Comments on the Fröhlich mode of a small polar particle

[Conventions] ν is the wavenumber 1/λ in vacuum, ε is relative, and fields vary as exp(−iωt). The SiC grain is modelled as an isotropic, lossless, nonmagnetic sphere with one oscillator,
ε(ν) = ε∞ (νLO² − ν²)/(νTO² − ν²),
and assumed ε∞ = 6.5, νTO = 800 cm⁻¹, νLO = 970 cm⁻¹. At ν = 0 this gives ε0 = ε∞ νLO²/νTO² = 9.56. The grain has radius a = 1000 nm and lies in vacuum.

[WRONG ATTEMPT: its answer is false]
(1) The radius is 0.093 of the wavelength, so the field inside the grain is uniform.
(2) Electrostatics then gives an inner field 3E₀/(ε + 2), which diverges at ε = −2.
(3) Hence νF = νTO √[(ε0 + 2)/(ε∞ + 2)] = 932.8 cm⁻¹, and the dipole extinction of this grain peaks there.

[Symptom] The answer contains no radius. It also fails a check with the full dipole field. Let x = 2πνa. Outside, the radial function is j₁(kr) − a₁h₁(kr), with k = 2πν, h₁ = j₁ + iy₁, and
j₁(x) = sin x/x² − cos x/x, y₁(x) = −cos x/x² − sin x/x.
Inside, for ε < 0, it is proportional to j₁(iκr), with κ = k√(−ε). Continuity of tangential H and E gives a₁ = u/(u + iv), where
u = ε[x j₁]′ − D j₁, v = ε[x y₁]′ − D y₁,
D = s²/(s coth s − 1) − 1, s = x√(−ε),
and the prime means d/dx. The dipole extinction cross-section is (6π/k²) Re a₁. Since u and v are real, Re a₁ = u²/(u² + v²), which reaches its upper bound 1 at v = 0. At the claimed νF it is 0.222.

[Faulty line] Line (1). A uniform inner field needs x√|ε| ≪ 1 as well as x ≪ 1; comparing a with λ drops the factor 2π√|ε|. At νF the inner size parameter is 0.829.

[Mended derivation] Setting v = 0 gives
ε = −D / [1 − x²/(1 + x tan x)].
For small x, D ≈ 2 + s²/5 and the bracket is 1 − x² to order x². With s² ≈ 2x²,
ε ≈ −2 − 12x²/5.
The electrostatic condition is the limit x → 0. Between νTO and νLO, ε rises with ν, so a resonance at ε below −2 lies below νF. Solving the full condition together with ε(ν) gives ν = 921.0 cm⁻¹, where ε = −2.89.

[Size of the error] The wrong answer is too high by 11.8 cm⁻¹. For a model grain of radius 100 nm the same calculation gives an error of 0.12 cm⁻¹.

The plot below shows the dipole resonance of the model grain in vacuum against its radius, from the full condition v = 0 and from its small-x form, with ε∞ = 6.5, νTO = 800 cm⁻¹ and νLO = 970 cm⁻¹ held fixed. Both curves start close to the electrostatic νF and fall further below it as the grain grows. At the largest radii the small-x form lies slightly above the full result.

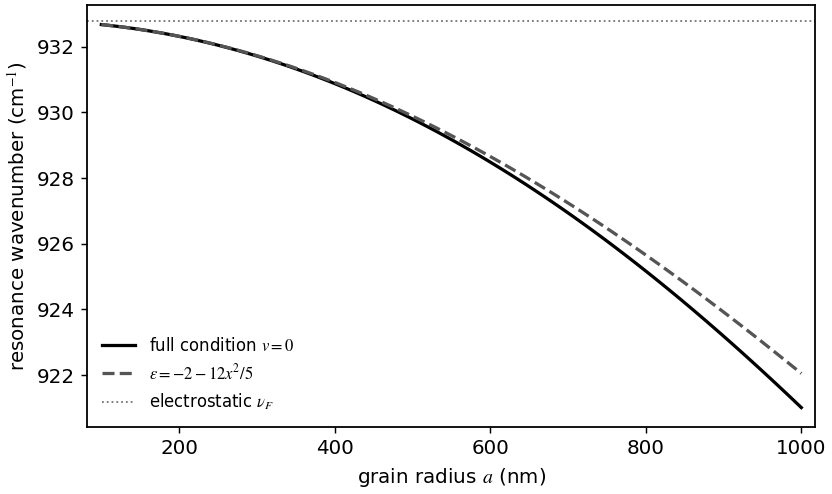

[Ellipsoids] Let the size parameters inside and outside be small, and let the field lie along a principal axis with depolarization factor L, in a medium εm > 0. The inner field is E₀εm/[εm + L(ε − εm)]. It diverges at ε = −εm(1/L − 1), so
ν² = νTO² [Lε0 + (1 − L)εm]/[Lε∞ + (1 − L)εm].
L = 1/3 returns the sphere. L → 0 (field along a needle) gives νTO, and L → 1 (field normal to a plate) gives νLO.